# How does the Co–Si bonding–antibonding splitting in CoSi₂ change with volume?

## Question

I describe the Co–Si bonds in CoSi₂ by cobalt d orbitals and silicon p orbitals. Their energies lie a distance $D$ apart, and they are coupled by $V$. For the coupling I use the Harrison form $V\propto r_d^{3/2}d^{-7/2}$, with $d$ the bond length and $r_d$ a radius that characterises the d orbital.

Each cobalt atom in my model has eight silicon neighbours, so I don't see why a single $2\times2$ matrix should be enough. If it is, what is the splitting $W$ between the bonding and the antibonding level, and by what fraction does it change when the crystal is compressed uniformly at fixed $D$?

## Answer

The splitting and its logarithmic volume derivative are

$$
W=2\sqrt{D^2/4+V^2},\qquad
\frac{\mathrm d\ln W}{\mathrm d\ln\Omega}=-\frac76\,\frac{V^2}{D^2/4+V^2},
$$

where $\Omega$ is the volume per formula unit. The eight neighbours enter through a factor $\sqrt{8/3}$ in $V$, which drops out of the exponent. The derivation starts from the following premises.

### 1. Premises and conventions

1. **Geometry.** The model crystal has the fluorite arrangement: cobalt on a face-centred cubic lattice with cubic constant $a$, and silicon at the positions $(\pm\frac14,\pm\frac14,\pm\frac14)a$ from each cobalt atom. I treat one cobalt atom and its eight silicon neighbours as a cluster.
2. **Orbitals.** The five cobalt d orbitals have energy $\varepsilon_d$. Each silicon atom $i$ contributes the p orbital $|p_i\rangle$ that points along its bond, with its positive lobe away from cobalt and with energy $\varepsilon_p$. All these orbitals are orthonormal.
3. **Couplings.** The coupling across a bond is symmetric about the bond axis. Its one nonzero element, $v$, connects $|p_i\rangle$ to the d orbital that is itself symmetric about that axis (σ coupling). Couplings between silicon atoms and π couplings are set to zero. The Hamiltonian does not act on spin.
4. **Distance law.** With a dimensionless constant $\eta$ and the electron mass $m$,
$$
v=\eta\,\frac{\hbar^2}{m}\,\frac{r_d^{3/2}}{d^{7/2}} .
$$
5. **Strain.** The deformation is uniform and isotropic. It leaves $\varepsilon_d$, $\varepsilon_p$, $\eta$ and $r_d$ unchanged.

I write $D=\varepsilon_d-\varepsilon_p$ and $\bar\varepsilon=(\varepsilon_d+\varepsilon_p)/2$. The sign of $D$ is free. Changing the sign of all $|p_i\rangle$ changes the sign of $v$, so I choose $v>0$.

The distance law has the dimension of an energy: $\hbar^2/m$ is an energy times a length squared, and $r_d^{3/2}d^{-7/2}$ is an inverse length squared. It is also the geometric mean of a p–p law $\propto d^{-2}$ and a d–d law $\propto r_d^3d^{-5}$, since

$$
\sqrt{d^{-2}\cdot r_d^{3}d^{-5}}=r_d^{3/2}d^{-7/2}.
$$

### 2. Which d orbitals couple?

Let $\mathbf n=(n_x,n_y,n_z)$ be the unit vector from cobalt to one silicon neighbour, and let $(x,y,z)$ be the components of a unit vector $\hat{\mathbf r}$. The normalised angular function of a d orbital that is symmetric about $\mathbf n$ is

$$
\sigma_{\mathbf n}=\sqrt{\frac{5}{16\pi}}\,\bigl[3(\mathbf n\cdot\hat{\mathbf r})^2-1\bigr].
$$

Expanding the square gives

$$
3(\mathbf n\cdot\hat{\mathbf r})^2-1
=3(n_x^2x^2+n_y^2y^2+n_z^2z^2)-1
+6(n_xn_y\,xy+n_yn_z\,yz+n_zn_x\,zx).
$$

Every neighbour sits at a cube corner, so $n_x^2=n_y^2=n_z^2=1/3$. With $x^2+y^2+z^2=1$ the first two terms cancel, and the mixed products remain.

The normalised $xy$ orbital has the angular function $\sqrt{15/(4\pi)}\,xy$, and $yz$ and $zx$ have the same prefactor. The ratio of prefactors is

$$
6\sqrt{\frac{5}{16\pi}}\Big/\sqrt{\frac{15}{4\pi}}=\frac{6}{\sqrt{12}}=\sqrt3 .
$$

Therefore

$$
|\sigma_{\mathbf n}\rangle=\sqrt3\,\bigl(n_xn_y|xy\rangle+n_yn_z|yz\rangle+n_zn_x|zx\rangle\bigr).
$$

Each coefficient has magnitude $1/\sqrt3$, and the three squares add up to 1, as normalisation requires. The orbitals $3z^2-r^2$ and $x^2-y^2$ are absent from $|\sigma_{\mathbf n}\rangle$. By premise 3 they do not couple, and they stay at $\varepsilon_d$.

For $\alpha=xy,yz,zx$ and neighbour $i$, the coupling is thus

$$
\langle\alpha|H|p_i\rangle=c_{\alpha i}\,v,\qquad
c_{xy,i}=\sqrt3\,n_{x,i}n_{y,i},
$$

with the corresponding products for $yz$ and $zx$.

### 3. Eight neighbours become one partner orbital

The eight corners run over all sign combinations. For equal orbitals,

$$
\sum_{i=1}^8c_{\alpha i}^2=8\cdot\frac13=\frac83 .
$$

For different orbitals the sum vanishes. For example,

$$
\sum_i c_{xy,i}\,c_{yz,i}=3\sum_i n_{x,i}n_{z,i}n_{y,i}^2=\sum_i n_{x,i}n_{z,i}=0,
$$

because the corners with $n_xn_z>0$ and those with $n_xn_z<0$ are equally numerous. Together,

$$
\sum_i c_{\alpha i}c_{\beta i}=\frac83\,\delta_{\alpha\beta}.
$$

This suggests the silicon combinations

$$
|P_\alpha\rangle=\sqrt{\frac38}\sum_{i=1}^8c_{\alpha i}|p_i\rangle,
\qquad \langle P_\alpha|P_\beta\rangle=\delta_{\alpha\beta}.
$$

Now let $H$ act on the d orbital:

$$
H|\alpha\rangle=\varepsilon_d|\alpha\rangle+v\sum_i c_{\alpha i}|p_i\rangle
=\varepsilon_d|\alpha\rangle+V|P_\alpha\rangle,
\qquad V=\sqrt{\frac83}\,v .
$$

Then let it act on the partner:

$$
H|P_\alpha\rangle=\varepsilon_p|P_\alpha\rangle
+\sqrt{\frac38}\,v\sum_\beta\Bigl(\sum_i c_{\beta i}c_{\alpha i}\Bigr)|\beta\rangle
=\varepsilon_p|P_\alpha\rangle+V|\alpha\rangle .
$$

The two states $|\alpha\rangle$ and $|P_\alpha\rangle$ are mapped into their own span, so the cluster Hamiltonian contains three identical $2\times2$ blocks. The eight silicon orbitals span eight dimensions, of which the $|P_\alpha\rangle$ take three. The remaining five combinations are orthogonal to all $|P_\alpha\rangle$, do not couple to cobalt, and stay at $\varepsilon_p$.

### 4. The two-level problem

In the basis $(|\alpha\rangle,|P_\alpha\rangle)$ each block is

$$
H_2=\begin{pmatrix}\varepsilon_d&V\\V&\varepsilon_p\end{pmatrix}
=\bar\varepsilon\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}D/2&V\\V&-D/2\end{pmatrix}.
$$

The last matrix has trace zero, so its eigenvalues are $\pm\lambda$. Its determinant is $-D^2/4-V^2=-\lambda^2$. Hence

$$
E_\pm=\bar\varepsilon\pm\sqrt{D^2/4+V^2},
\qquad W=E_+-E_-=2\sqrt{D^2/4+V^2}.
$$

For the eigenvectors, define an angle $\theta$ by $\cos2\theta=D/W$ and $\sin2\theta=V/(W/2)$. This is possible because the squares add up to 1. The traceless matrix becomes

$$
\frac W2\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix},
$$

and the addition theorems give

$$
|+\rangle=\cos\theta\,|\alpha\rangle+\sin\theta\,|P_\alpha\rangle,\qquad
|-\rangle=-\sin\theta\,|\alpha\rangle+\cos\theta\,|P_\alpha\rangle .
$$

The lower state is the bonding one and the upper state the antibonding one.

Since $W\ge|D|$, both $\varepsilon_d$ and $\varepsilon_p$ lie between $E_-$ and $E_+$. The uncoupled levels of sections 2 and 3 therefore sit inside the interval of width $W$. The "bonding–antibonding gap" is the distance between two coupled levels, and it is not an energy range free of states.

### 5. From bond length to volume

The bond runs from a cobalt atom to a point displaced by $a/4$ along each cubic axis, so

$$
d=\frac{\sqrt3}{4}\,a .
$$

The cubic cell contains four cobalt atoms and hence four formula units. Its volume per formula unit is

$$
\Omega=\frac{a^3}{4}=\frac{16}{3\sqrt3}\,d^3 .
$$

Uniform strain preserves this relation, which gives $\mathrm d\ln d/\mathrm d\ln\Omega=1/3$. It also leaves all bond directions unchanged, so the factor $\sqrt{8/3}$ in $V$ is constant. The distance law then yields

$$
\frac{\mathrm d\ln V}{\mathrm d\ln\Omega}
=\frac{\mathrm d\ln V}{\mathrm d\ln d}\,\frac{\mathrm d\ln d}{\mathrm d\ln\Omega}
=-\frac72\cdot\frac13=-\frac76 .
$$

### 6. The volume derivative of the splitting

Start from $W^2/4=D^2/4+V^2$. Differentiating at fixed $D$ and halving both sides gives

$$
\frac{W\,\mathrm dW}{4}=V\,\mathrm dV .
$$

Division by $W^2/4$ turns this into

$$
\mathrm d\ln W=\frac{V^2}{W^2/4}\,\mathrm d\ln V .
$$

Inserting the result of section 5 gives

$$
\boxed{\;\frac{\mathrm d\ln W}{\mathrm d\ln\Omega}
=-\frac76\,s,\qquad s=\frac{V^2}{D^2/4+V^2}\;}
$$

The eigenvectors lead to the same factor by a second route. The Hellmann–Feynman theorem, applied to a normalised eigenstate, states that $\mathrm dE_\pm/\mathrm dV=\langle\pm|\partial H_2/\partial V|\pm\rangle$. The matrix $\partial H_2/\partial V$ has ones off the diagonal and zeros on it, so

$$
\frac{\mathrm dE_\pm}{\mathrm dV}=\pm2\sin\theta\cos\theta=\pm\sin2\theta=\pm\frac{V}{W/2}.
$$

The difference is $\mathrm dW/\mathrm dV=V/(W/4)$, in agreement with the direct differentiation.

It also shows how the two levels share the change. With $\mathrm dV/\mathrm d\ln\Omega=-\frac76V$,

$$
\frac{\mathrm dE_\pm}{\mathrm d\ln\Omega}=\mp\frac73\,\frac{V^2}{W}.
$$

Under compression the antibonding level rises and the bonding level falls by the same amount.

### 7. What the factor $s$ means

From section 4, $s=\sin^22\theta$. Let $w_d=\cos^2\theta$ and $w_p=\sin^2\theta$ be the cobalt and silicon weights of the antibonding state. The bonding state has them interchanged. Then $s=4w_dw_p$, and

$$
\frac{\mathrm d\ln W}{\mathrm d\ln\Omega}=-\frac{14}{3}\,w_dw_p .
$$

The volume response thus measures how evenly the bond is shared. There are two limits:

- For $D=0$ the weights are equal, $s=1$, and the derivative is $-7/6$. The splitting is then twice the coupling and follows it.
- For $V/|D|\to0$ each state sits on one kind of atom, $s\to0$, and the derivative tends to zero. The splitting then tends to $|D|$, which is fixed by premise.

For every finite $D$ and nonzero $V$ we have $0<s\le1$, so the derivative lies between $-7/6$ and 0.

The plot below shows this derivative, taken at fixed $D$, against the ratio $|D|/V$. The curve starts at the equal-weight value, marked by the horizontal line, and rises towards zero as the level separation outgrows the coupling.

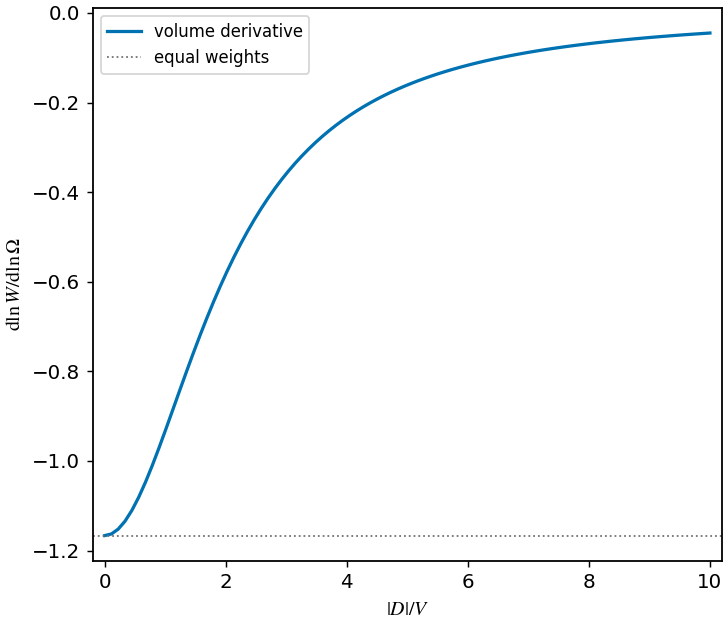

The relation can also be inverted. If $W$ and $g=\mathrm d\ln W/\mathrm d\ln\Omega$ are known within this model, then $s=-6g/7$, and

$$
V=\frac W2\sqrt{s},\qquad |D|=W\sqrt{1-s}.
$$

### 8. Finite compression

The coupling law integrates to $V=V_0(\Omega/\Omega_0)^{-7/6}$, where the index 0 marks the reference volume. Therefore

$$
W(\Omega)=2\sqrt{\frac{D^2}{4}+V_0^2\left(\frac{\Omega}{\Omega_0}\right)^{-7/3}} .
$$

To see how the slope itself changes, set $u=V^2$. Then $s=u/(D^2/4+u)$ and $\mathrm du/\mathrm d\ln\Omega=-\frac73u$, so

$$
\frac{\mathrm ds}{\mathrm d\ln\Omega}
=\frac{D^2/4}{(D^2/4+u)^2}\left(-\frac73u\right)=-\frac73\,s(1-s).
$$

Multiplication by $-7/6$ gives the curvature

$$
\frac{\mathrm d^2\ln W}{\mathrm d(\ln\Omega)^2}=\frac{49}{18}\,s(1-s)\ge0 .
$$

To second order in $\xi=\ln(\Omega/\Omega_0)$, with $s$ taken at $\Omega_0$,

$$
\ln\frac{W}{W_0}=-\frac76\,s\,\xi+\frac{49}{36}\,s(1-s)\,\xi^2 .
$$

Since the curvature is not negative, a finite compression raises $\ln W$ by at least the amount that the initial slope predicts.

### 9. Where the fixed quantities enter

**Fixed level separation.** Suppose $D$ itself varies with volume, and write $D'=\mathrm dD/\mathrm d\ln\Omega$. Differentiating $W^2/4=D^2/4+V^2$ now gives

$$
\frac{\mathrm d\ln W}{\mathrm d\ln\Omega}=\frac{DD'-\frac{14}{3}V^2}{W^2}.
$$

The boxed result is the case $D'=0$. Compression still increases $W$ as long as $DD'<\frac{14}{3}V^2$.

**Fixed orbital radius.** If $r_d$ were to shrink in proportion to $d$, then $r_d^{3/2}d^{-7/2}$ would scale as $d^{-2}$. The coupling would have the volume exponent $-2/3$, and at fixed $D$ the derivative would be $-\frac23s$. The factor $7/6$ therefore expresses a d orbital that keeps its size while its neighbours move.

### 10. Numerical illustration: Co–Si bonds in a model of CoSi₂

The following parameters are assumed, so the results belong to the model:

| Quantity | Assumed value |
|---|---|
| Level separation $D$ | 2 eV |
| Coupling constant $\lvert\eta\rvert$ | 3 |
| Orbital radius $r_d$ | 0.75 Å |
| Co–Si bond length $d$ | 2.3 Å |

The distance law gives the coupling of a single bond, $v=$ 0.805 eV. The eight neighbours raise it to $V=\sqrt{8/3}\,v=$ 1.31 eV. The splitting is then

$$W=2\sqrt{D^2/4+V^2},$$

which is 3.30 eV. The covalent share is $s=$ 0.633, and the logarithmic volume derivative is $-\frac76s=$ −0.739.

Now reduce the volume by 1 % at fixed $D$:

| Quantity | Value |
|---|---|
| $\ln(W/W_0)$ from the initial slope | 0.0074251 |
| $\ln(W/W_0)$ with the curvature term | 0.0074570 |
| $\ln(W/W_0)$ from the finite-compression formula | 0.0074570 |

The splitting grows from 3.3025 eV to 3.3272 eV, an increase of **24.7 meV**. Half of it comes from the rise of the antibonding level and half from the fall of the bonding level.